## Stretched H₂: curvature along rotations, index and projected Hessian

**Problem.** I take two H atoms, each of mass $m=$ 1.008 amu, held at $r=$ 1.2 Å with no external field. The energy depends on the bond length alone, through a model Morse curve

$$V(r)=D\left[1-e^{-a(r-r_0)}\right]^2$$

with assumed parameters $D=$ 4.5 eV, $a=$ 2 Å⁻¹ and $r_0=$ 0.75 Å. All results below belong to this model. The index is the number of negative Hessian eigenvalues.

1. Find the six eigenvalues of the mass-weighted Cartesian Hessian at $r$.
2. Compare its index with that in the coordinates $(\mathbf R,q,\theta,\varphi)$, where $\mathbf R$ is the centre of mass, $q=1/r$, and the angles give the bond direction, with $\theta=\pi/2$ here.
3. Find how many transverse frequencies remain on the mass-weighted steepest-descent path.

**Derivatives.** With $\epsilon=e^{-a(r-r_0)}=$ 0.407, I get

$$V'=2aD\,\epsilon(1-\epsilon),\qquad V''=2a^2D\,\epsilon(2\epsilon-1),$$

so $V'=$ 4.34 eV/Å and $V''=$ −2.73 eV/Å². The bond is under tension and already past the inflection point of the curve.

### 1. Cartesian eigenvalues

Let $\mathbf r=\mathbf x_2-\mathbf x_1=r\,\mathbf n$. Differentiating $V(|\mathbf r|)$ twice gives the $3\times3$ matrix

$$K=V''\,\mathbf n\mathbf n^T+\frac{V'}{r}\left(1-\mathbf n\mathbf n^T\right).$$

The second term has a direct reading. A straight displacement $s$ perpendicular to the bond changes its length to $\sqrt{r^2+s^2}=r+s^2/(2r)+\dots$, so the energy changes by $V's^2/(2r)$ to second order. A true rotation follows the circle and leaves $V$ unchanged; its straight tangent does not.

In mass-weighted coordinates $\mathbf y_i=\sqrt m\,\mathbf x_i$ the Hessian is

$$F=\frac1m\begin{pmatrix}K&-K\\-K&K\end{pmatrix}.$$

Vectors $(\mathbf u,\mathbf u)/\sqrt2$ give zero. On $(-\mathbf u,\mathbf u)/\sqrt2$, $F$ acts as $K/\mu$, with $\mu=m/2=$ 0.504 amu. Hence:

| motion | number | eigenvalue | value in s⁻² |
|---|---|---|---|
| translation | 3 | $0$ | 0 |
| rotation | 2 | $V'/(\mu r)$ | 6.93 × 10²⁸ |
| stretch | 1 | $V''/\mu$ | −5.24 × 10²⁸ |

Using $\tilde\nu=\sqrt\lambda/(2\pi c)$, the two rotations would be listed at 1400 cm⁻¹ and the stretch at 1210 $i$ cm⁻¹. The rotational entries come from the slope $V'$, and they vanish at $r_0$, where $V'=0$.

### 2. Index in two coordinate systems

For a smooth, locally invertible change $x(q)$, the chain rule applied twice gives

$$H_q=J^TH_xJ+\sum_i g_i\,\frac{\partial^2x_i}{\partial q\,\partial q},\qquad J=\frac{\partial x}{\partial q},\quad g_i=\frac{\partial V}{\partial x_i}.$$

If $g=0$, the two Hessians are congruent and Sylvester's law gives them the same index. A linear change also preserves the index, at any $g$, because its second derivatives vanish. Mass-weighting is such a change, so the plain Cartesian Hessian has the index of $F$, which is 1 here.

In the new coordinates $V$ depends on $q$ alone. From $r=1/q$ I have $dr/dq=-r^2$ and $d^2r/dq^2=2r^3$, so

$$V_{qq}=r^4V''+2r^3V'.$$

The two terms are −5.67 eV Å² and 15.0 eV Å², with sum 9.34 eV Å². This is positive and every other entry is zero, so the index is now 0.

The angular entries show the same mechanism. For $\theta$, the congruence term is $r^2(V'/r)=rV'$. Since $\partial^2\mathbf r/\partial\theta^2=-r\mathbf n$, the gradient term is $-rV'$, and the sum vanishes.

At $r_0$ the gradient is zero, $V''=2a^2D>0$ and $V_{qq}=r_0^4V''>0$. Both systems then give index 0, as Sylvester's law requires.

Over what range of stretched bond lengths do the two coordinate systems disagree on the index? The plot compares $V''$ with $V_{qq}/r^4$, which has the sign of $V_{qq}$, at fixed $D=$ 4.5 eV, $a=$ 2 Å⁻¹ and $r_0=$ 0.75 Å; the rotational eigenvalues are positive throughout, so a negative curve means index 1. The Cartesian curve crosses zero at 1.10 Å and the other only at 1.46 Å, so the indices differ between these lengths and agree again beyond them.

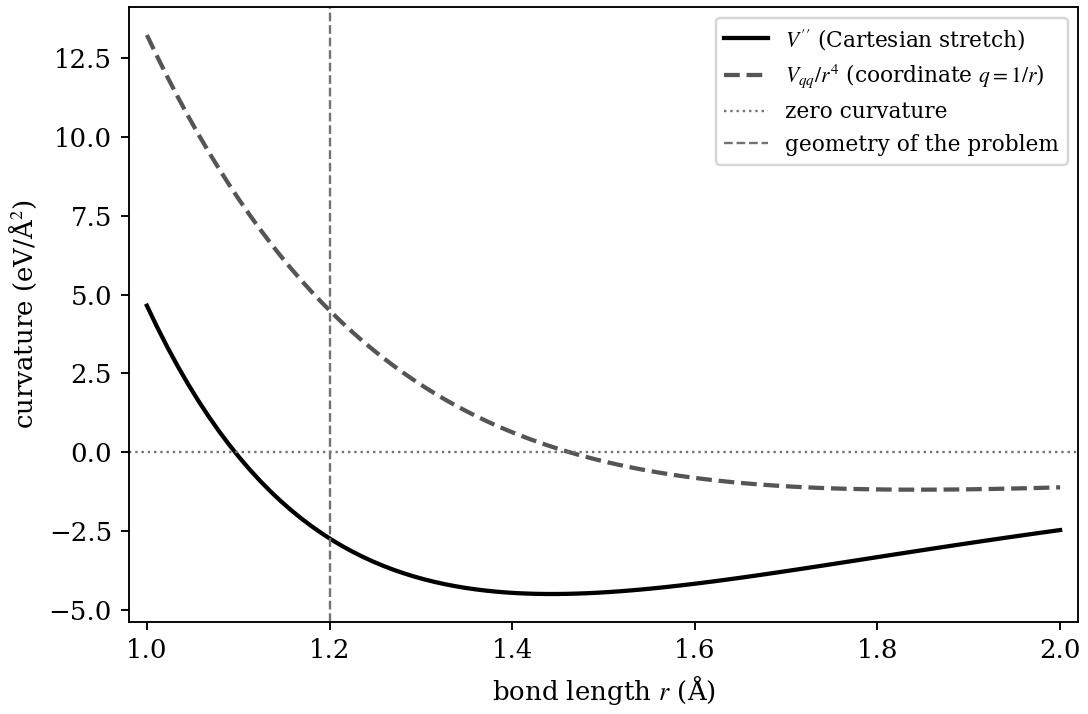

### 3. Projection on the path

The mass-weighted gradient is $(V'/\sqrt m)(-\mathbf n,\mathbf n)$, so the path tangent is, up to sign, $(-\mathbf n,\mathbf n)/\sqrt2$. Let $P$ project orthogonally on translations, rotations and this tangent. Transverse frequencies come from the eigenvalues of

$$F_\perp=(1-P)F(1-P)$$

on the space that $P$ leaves over.

Because $V$ is constant along rigid motions, a nonzero gradient is orthogonal to all of them and adds one dimension to $P$. For $N$ atoms this leaves:

- $3N-7$ transverse modes for a non-collinear geometry, with three rotations;
- $3N-6$ for a collinear one, with two rotations.

For H₂ the count is $6-3-2-1=0$. Projecting out the rigid motions alone leaves the stretch, with eigenvalue $V''/\mu$; the tangent then removes it too.

**Answer.** The eigenvalues are $0$ (three times), $V'/(\mu r)$ (twice) and $V''/\mu$. At this stretched geometry the index is 1 in Cartesian coordinates and 0 in $(\mathbf R,1/r,\theta,\varphi)$, and the path has no transverse frequency.